# Protrusion radius of an alloyed Ni–Ge–Au contact from a doping series

## Model

I model an alloyed Ni–Ge–Au contact on n-GaAs at 77 K as equipotential Ge-rich hemispheres of radius $r$, one per cell of a square lattice of spacing $a$, with $r\ll a$. The surface between them is insulating. Each hemisphere has an interface resistivity $\rho_i$ (resistance times area).

The semiconductor is much thicker than $a$ and obeys a local Ohm's law with uniform resistivity $\rho_s=1/(q\mu N_D)$, where $q$ is the elementary charge and $\mu$ the mobility. I assume one free electron per donor, and that $\mu$, $a$, $r$ and $\rho_i$ are independent of the donor density $N_D$.

Let $I$ be the current per hemisphere. I define the contact resistivity $\rho_c$ as the voltage in excess of that needed with a resistance-free planar contact, divided by the mean current density $I/a^2$.

Around an isolated hemisphere the current density at distance $s$ is $I/(2\pi s^2)$, so the semiconductor drops

$$V=\int_r^\infty\frac{\rho_s I}{2\pi s^2}\,ds=\frac{\rho_s I}{2\pi r}.$$

The interface adds $\rho_i I/(2\pi r^2)$. Dividing by $I/a^2$, I get, to leading order in $r/a$,

$$\rho_c=\rho_0+L\rho_s,\qquad \rho_0=\frac{a^2\rho_i}{2\pi r^2},\qquad L=\frac{a^2}{2\pi r}.\tag{1}$$

The spreading part $a^2\rho_s/(2\pi r)$ therefore scales as $1/N_D$ at fixed mobility and geometry.

For the next order I treat the neighbours as point sources at $a\mathbf m$, with $\mathbf m$ a nonzero integer pair. They raise the hemisphere's potential by $\rho_s I/(2\pi a)$ times $\sum 1/|\mathbf m|$. The planar reference contact gives the same expression with $\int d^2m/|\mathbf m|$ in place of the sum. Under a common smooth cutoff, sum minus integral tends to a constant $-C$, and Ewald summation gives

$$C=4-2\sum_{\mathbf m\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf m|)}{|\mathbf m|},$$

or $C$ = 3.900. The line in (1) keeps its form, with slope

$$L=\frac{a^2}{2\pi r}(1-\varepsilon),\qquad \varepsilon=\frac{Cr}{a}.\tag{2}$$

## Readings

My task is to find $r$ and $\rho_i$. The readings are made up for this exercise and rounded as data are. Each $\rho_c$ has a standard error of 5 %, and I take $N_D$ as error-free. To compute $\rho_s$ I use an assumed mobility of 2000 cm²/(V s), with an assumed standard error of 5 % common to all samples. The inferred values thus belong to the model.

| $N_D$ (cm⁻³) | $\rho_s$ (Ω cm), computed | $\rho_c$ (Ω cm²), reading |
|---|---|---|
| 1 × 10¹⁷ | 0.0312 | 1.1 × 10⁻⁴ |
| 2 × 10¹⁷ | 0.0156 | 6.1 × 10⁻⁵ |
| 5 × 10¹⁷ | 0.00624 | 2.8 × 10⁻⁵ |
| 1 × 10¹⁸ | 0.00312 | 1.6 × 10⁻⁵ |
| 2 × 10¹⁸ | 0.00156 | 1.0 × 10⁻⁵ |

A straight line fixes two combinations of the three unknowns $a$, $r$ and $\rho_i$, so I need one more datum. A made-up image of the interface supplies $a$ = 6.0 ± 0.2 µm. All these errors are independent.

## Fitting the line

I write $x_j$ for $\rho_s$, $y_j$ for $\rho_c$, and $w_j=1/\sigma_j^2$ for the weights, where $\sigma_j$ is the standard error of $y_j$. Bars denote weighted means, $S=\sum w_j$ and $D=\sum w_j(x_j-\bar x)^2$. Minimising $\chi^2=\sum w_j(y_j-\rho_0-Lx_j)^2$ gives

$$L=\frac1D\sum_j w_j(x_j-\bar x)\,y_j,\qquad \rho_0=\bar y-L\bar x.$$

With the weights held fixed, $L$ and $\bar y$ are linear in the readings, with variances $1/D$ and $1/S$. They are uncorrelated because $\sum w_j(x_j-\bar x)=0$. Hence

$$\sigma_L^2=\frac1D,\qquad \sigma_{\rho_0}^2=\frac1S+\frac{\bar x^2}{D},\qquad \operatorname{cov}(L,\rho_0)=-\frac{\bar x}{D}.$$

I find $L$ = 35.4 ± 1.3 µm and $\rho_0$ = 4.7 × 10⁻⁶ Ω cm² ± 11 %. Their correlation coefficient is −0.67, and $\chi^2$ = 2.0 for 3 degrees of freedom. Spreading supplies 96 % of the fitted $\rho_c$ at the lowest doping and 54 % at the highest.

The fitted $\rho_c$ bends away from the $1/N_D$ line of the spreading part and toward the interface part $\rho_0$ as the doping rises. I plot the fit and its two parts with the readings against $N_D$ on logarithmic axes, holding $\mu$ at 2000 cm²/(V s). The parts cross at $N_D$ = 2.3 × 10¹⁸ cm⁻³, just beyond the most heavily doped sample, so the readings fix $L$ better than $\rho_0$.

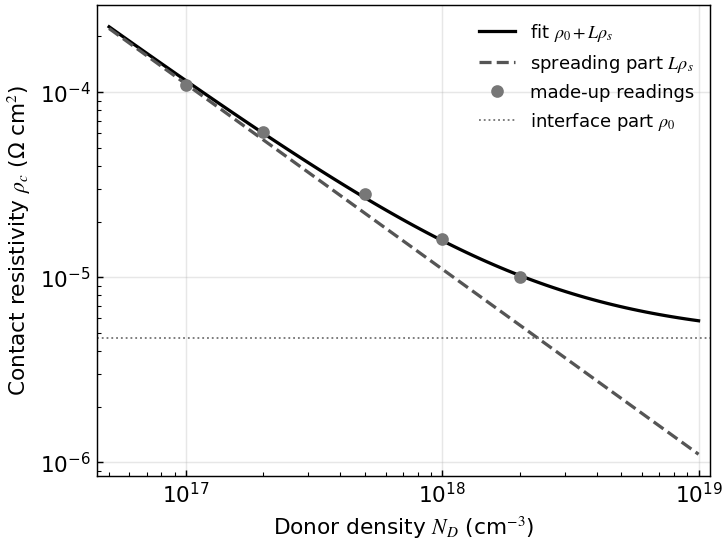

## Inversion and errors

Solving (2) for $r$ and the intercept in (1) for $\rho_i$ gives

$$\frac1r=\frac{2\pi L}{a^2}+\frac Ca,\qquad \rho_i=\frac{2\pi r^2\rho_0}{a^2}.$$

The two terms of $1/r$ are the fractions $1-\varepsilon$ and $\varepsilon$ of their sum. A mobility error rescales every $x_j$ as $1/\mu$, so it rescales the fitted $L$ as $\mu$ and leaves $\rho_0$ unchanged. With $\delta L$ the fit error at fixed $\mu$, logarithmic differentiation yields, to first order in the errors,

$$\frac{\delta r}{r}=(2-\varepsilon)\frac{\delta a}{a}-(1-\varepsilon)\left(\frac{\delta L}{L}+\frac{\delta\mu}{\mu}\right),$$

$$\frac{\delta\rho_i}{\rho_i}=\frac{\delta\rho_0}{\rho_0}+2(1-\varepsilon)\left(\frac{\delta a}{a}-\frac{\delta L}{L}-\frac{\delta\mu}{\mu}\right).$$

I square and average, writing $e_X=\sigma_X/X$ for relative standard errors:

$$e_r^2=(2-\varepsilon)^2e_a^2+(1-\varepsilon)^2(e_L^2+e_\mu^2),$$

$$e_{\rho_i}^2=e_{\rho_0}^2+4(1-\varepsilon)^2(e_a^2+e_L^2+e_\mu^2)+\frac{4(1-\varepsilon)\bar x}{DL\rho_0}.$$

The last term comes from the covariance. It is positive because a slope that is too high goes with an intercept that is too low, and both lower $\rho_i$.

## Result

The radius is $r$ = **146 ± 12 nm**, and the interface resistivity is $\rho_i$ = **1.8 × 10⁻⁸ Ω cm² ± 20 %**. Omitting the covariance would understate the latter error as 17 %.

The ratio $r/a$ = 0.024 is consistent with the premise $r\ll a$ and gives $\varepsilon$ = 0.095. The leading-order slope in (1) would give a radius of 162 nm, more than one standard error higher, so I keep the neighbour term.

With error-free $\rho_c$ readings, $e_r$ would fall from 8.5 % to 7.8 %. Most of the variance of $r$ thus comes from the spacing and the mobility.